# Limits and scaling of a trap-limited interstitial front

**Student:** A surface held at interstitial concentration $C_s$ is supposed to drive a sharp front $x_f=\sqrt{2D_IC_st/N_T}$ into silicon whose trap density $N_T$ far exceeds $C_s$. Why should a ratio of concentrations make anything sharp?

**Lecturer:** Sharpness needs a second condition, which the scaling will supply. Take the half-space $x>0$, with excess free interstitials $C(x,t)$ of constant diffusivity $D_I$ and empty traps $N(x,t)$. Each trap is immobile and holds one interstitial irreversibly:

$$\partial_tC=D_I\,\partial_x^2C-kCN,\qquad \partial_tN=-kCN .$$

Initially $C=0$ and $N=N_T$. For $t>0$ the source maintains $C(0,t)=C_s$, and $C$ vanishes at great depth. For dilute traps of capture radius $a$ we adopt Smoluchowski's diffusion-limited rate constant, $k=4\pi aD_I$.

## Three dimensionless groups

**Student:** That makes six quantities: $x$, $t$, $D_I$, $k$, $C_s$ and $N_T$.

**Lecturer:** They carry three dimensions, length, time and concentration, so three groups remain:

$$\xi=\frac{x}{\lambda},\qquad \theta=\frac{t}{\tau},\qquad \epsilon=\frac{C_s}{N_T}=\frac{\lambda^2}{D_I\tau}.$$

Here $\lambda=(4\pi aN_T)^{-1/2}$ is the capture length, and $\tau=1/(kC_s)$ is the filling time of a trap at the surface.

Define the exposure $u=k\int_0^tC\,dt'$. Then $N=N_Te^{-u}$ and $c\equiv C/C_s=\partial_\theta u$. Subtracting the two rate equations and integrating over time gives

$$\epsilon\,\partial_\theta u+1-e^{-u}=\partial_\xi^2u,\qquad u(0,\theta)=\theta. \tag{1}$$

To have a front position even for a diffuse profile, define $x_f$ as the trapped dose divided by $N_T$:

$$x_f=\lambda\int_0^\infty(1-e^{-u})\,d\xi .$$

## Many traps: the limit of small ε

**Student:** If I let $\epsilon\to0$ at fixed $\theta$, the equation is still nonlinear.

**Lecturer:** It has a first integral. Multiply by $\partial_\xi u$ and integrate inward from great depth:

$$-\partial_\xi u=g(u)\equiv\sqrt{2(u-1+e^{-u})},\qquad \xi=\int_u^\theta\frac{dv}{g(v)}. \tag{2}$$

By (1), the integral defining $x_f$ equals the magnitude of the surface slope, so

$$x_f=\lambda\,g(\theta). \tag{3}$$

Expanding the exponential for $\theta\ll1$, and dropping it for $\theta\gg1$, gives

$$x_f\simeq\lambda\theta\left(1-\frac{\theta}{6}\right),\qquad x_f\simeq\sqrt{\frac{2D_IC_st}{N_T}}\left(1-\frac{\tau}{2t}\right),$$

respectively. The leading terms cross at $t=2\tau$, where both equal $2\lambda$. Before that, $x_f\simeq D_IC_st\sqrt{4\pi a/N_T}$ depends on the capture radius. Afterwards $a$ drops out of the leading term, leaving your square-root law.

**Student:** You still have not shown a sharp front.

**Lecturer:** Traps are one tenth filled at $u=\ln(10/9)$ and nine tenths filled at $u=\ln10$. Once $\theta>\ln10$, equation (2) puts these points a fixed distance apart, $w$ = 3.45 $\lambda$. Hence $w/x_f$ falls as $\theta^{-1/2}$, and the second condition is $t\gg\tau$. Since $\tau$ does not contain $N_T$, adding traps shrinks width and depth in the same proportion.

## The earliest times

**Student:** You discarded the time derivative. At $t=0$ there are no free interstitials, so that cannot be right from the start.

**Lecturer:** Restore it for $\theta\ll1$. The maximum principle gives $c\le1$, hence $u\le\theta$, and (1) linearises. Differentiating in time yields $\epsilon\,\partial_\theta c+c=\partial_\xi^2c$. Its Laplace transform in $\theta$, with variable $p$, is solved by $e^{-\xi\sqrt{1+\epsilon p}}/p$. The depth integral, $1/(p\sqrt{1+\epsilon p})$, inverts to $\operatorname{erf}\sqrt{\theta/\epsilon}$, so

$$\frac{x_f}{\lambda}=\int_0^\theta\operatorname{erf}\sqrt{\theta'/\epsilon}\;d\theta'\simeq
\begin{cases}\dfrac{4\theta^{3/2}}{3\sqrt{\pi\epsilon}}\left(1-\dfrac{\theta}{5\epsilon}\right),&\theta\ll\epsilon,\\[2ex] \theta-\dfrac{\epsilon}{2},&\epsilon\ll\theta\ll1.\end{cases}$$

The leading terms cross at $t=(9\pi/16)\,\epsilon\tau$, and $\epsilon\tau=1/(kN_T)$ is the lifetime of an interstitial among empty traps. For small $\epsilon$, therefore, $x_f$ grows first as $t^{3/2}$, then as $t$, and finally as $t^{1/2}$.

When does each growth law hold? The plot shows $x_f/\lambda$ against $\theta$ on logarithmic axes for $\epsilon$ = 1.0 × 10⁻⁵: the front follows the linearised solution at first and equation (3) later, and the two coincide in the linear regime $\epsilon\ll\theta\ll1$. The square-root law lies far above the front at early times and becomes accurate only well beyond $t=2\tau$.

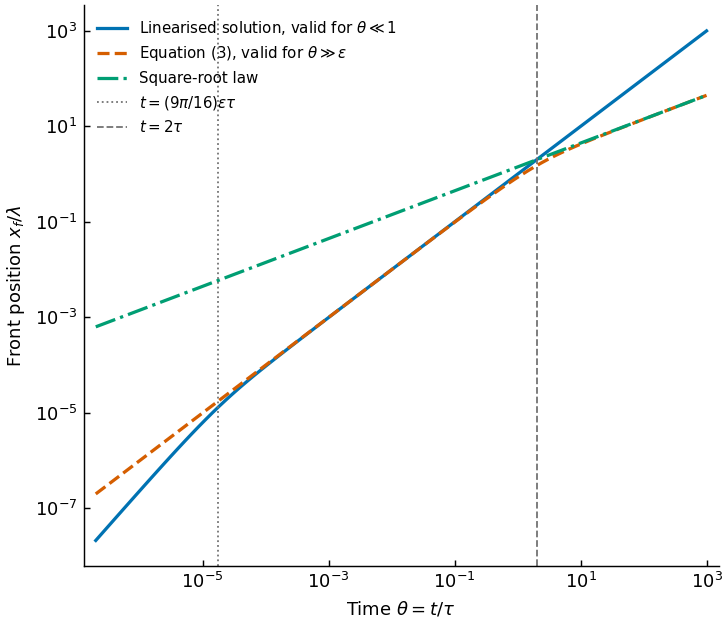

## Any ratio of source to traps

**Student:** The free interstitials behind the front must be supplied too. What does that cost?

**Lecturer:** Take $\theta\to\infty$ at fixed $\epsilon$, so that the trap filling becomes a step on the scale of $x_f$. Behind it $C$ diffuses freely, at it $C=0$, and the arriving flux fills new traps: $N_T\,dx_f/dt=-D_I\partial_xC$. The solution is

$$c=1-\frac{\operatorname{erf}\left(x/2\sqrt{D_It}\right)}{\operatorname{erf}\gamma},\qquad x_f=2\gamma\sqrt{D_It},$$

where the flux condition requires

$$\sqrt\pi\,\gamma\,e^{\gamma^2}\operatorname{erf}\gamma=\epsilon .$$

For small $\epsilon$ the left side is $2\gamma^2(1+2\gamma^2/3+\dots)$, which gives

$$x_f\simeq\sqrt{\frac{2D_IC_st}{N_T}}\left(1-\frac{\epsilon}{6}\right).$$

This correction equals the finite-capture correction $\tau/2t$ at $t=3\tau/\epsilon$.

For large $\epsilon$, put $\operatorname{erf}\gamma\to1$ and take logarithms. With $L=\ln(\epsilon/\sqrt\pi)$, one iteration gives $\gamma^2\simeq L-\tfrac12\ln L$. The front then depends logarithmically on $N_T$, and $c$ tends to the trap-free profile $\operatorname{erfc}(x/2\sqrt{D_It})$. We can place the crossover at $\gamma=1$, where $x_f$ equals the free diffusion length $2\sqrt{D_It}$; this occurs at $\epsilon$ = 4.06.

## What a marker sees

**Student:** Does a buried dopant marker really stay unaffected until the front arrives?

**Lecturer:** Let the marker be thin, consume no interstitials, and have an excess diffusivity proportional to $C$. Relative to a marker at the surface, its instantaneous enhancement is $c$ and its accumulated excess variance is $u/\theta$. Return to $\epsilon\to0$ and differentiate the integral in (2) at fixed $\xi$:

$$c=\frac{g(u)}{g(\theta)}. \tag{4}$$

The square-root law gives the nominal arrival time

$$t_x=\frac{N_Tx^2}{2D_IC_s}=\frac{\tau\xi^2}{2}.$$

For $\xi\gg1$ at fixed $t/t_x>1$, we may use $g(v)\simeq\sqrt{2v}$ in (2) and (4):

$$c\simeq1-\sqrt{t_x/t},\qquad \frac{u}{\theta}\simeq\left(1-\sqrt{t_x/t}\right)^2 .$$

Thus at $4t_x$ the marker has half the surface enhancement and a quarter of the surface excess variance.

**Student:** That gives zero at $t_x$, although the front has a width.

**Lecturer:** The width supplies the leading correction. Since $g'(v)=(1-e^{-v})/g(v)$, equation (2) can be rewritten as

$$\xi-g(\theta)=\int_u^\theta\frac{e^{-v}}{g(v)}\,dv-g(u).$$

At $t=t_x$ the left side vanishes as $\xi\to\infty$, so $u$ tends to the root of the right side with infinite upper limit, $u_0$ = 0.599. Equation (4) then gives $c\simeq g(u_0)\lambda/x$, with $g(u_0)$ = 0.545.

Farther ahead of the front $g(u)\simeq u$, so $c$ decays as $e^{-x/\lambda}$. A marker that detects a tenfold smaller $c$ senses this tail $\lambda\ln10$ deeper. "Almost no enhancement before $t_x$" therefore holds for $x\gg\lambda$, measured against the surface value. By (3), the time $t_f$ at which $x_f=x$ obeys $t_f=t_x+\tau(1-e^{-t_f/\tau})$, a delay approaching $\tau$ for deep markers.

## Numbers

**Student:** My Czochralski wafer is annealed at 700 °C, and its traps are unidentified. What can you calculate?

**Lecturer:** A model of it. For that temperature assume $D_I$ = 10⁻⁸ cm²/s, $C_s$ = 10¹² cm⁻³, $N_T$ = 10¹⁷ cm⁻³ and $a$ = 0.5 nm. The following results belong to these assumed values.

They give $\epsilon$ = 1.0 × 10⁻⁵, $\lambda$ = 39.9 nm, $w$ = 138 nm and $\tau$ = 159 s. Growth turns linear near 0.00281 s and becomes a square root near 318 s.

After 3600 s the square-root law gives 268 nm and (3) gives 262 nm, against a free diffusion length of 1.20 × 10⁵ nm. The correction $\tau/2t$ is 2.2 %, while $\epsilon/6$ is 1.7 × 10⁻⁶. Equations (2) to (4) give for three markers:

| Depth (nm) | $x/\lambda$ | $t_x$ (s) | $t_f$ (s) | $c$ at $t_x$ |
|---|---|---|---|---|
| 20 | 0.501 | 20 | 87.1 | 0.62 |
| 100 | 2.51 | 500 | 657 | 0.18 |
| 400 | 10.0 | 8000 | 8160 | 0.051 |

At its nominal arrival time the shallowest marker already has more than half the surface enhancement, and the deepest has less than a tenth. The deepest would sit at the crossover $x=2\lambda$ if $N_T$ fell to $1/(\pi ax^2)$ = 4.0 × 10¹⁵ cm⁻³.

**Student:** Then I can fit such markers and read off the trap density.

**Lecturer:** The relative enhancements do not determine it. The late advance gives $\lambda^2/\tau=D_IC_s/N_T$, and the width gives $aN_T$. Multiplying $N_T$ and $C_s$ by one factor while dividing $a$ by it leaves $\lambda$, $\tau$ and $\epsilon$ unchanged, and with them the whole solution of (1). To extract $N_T$ you need an independent value of $a$ or of the product $D_IC_s$.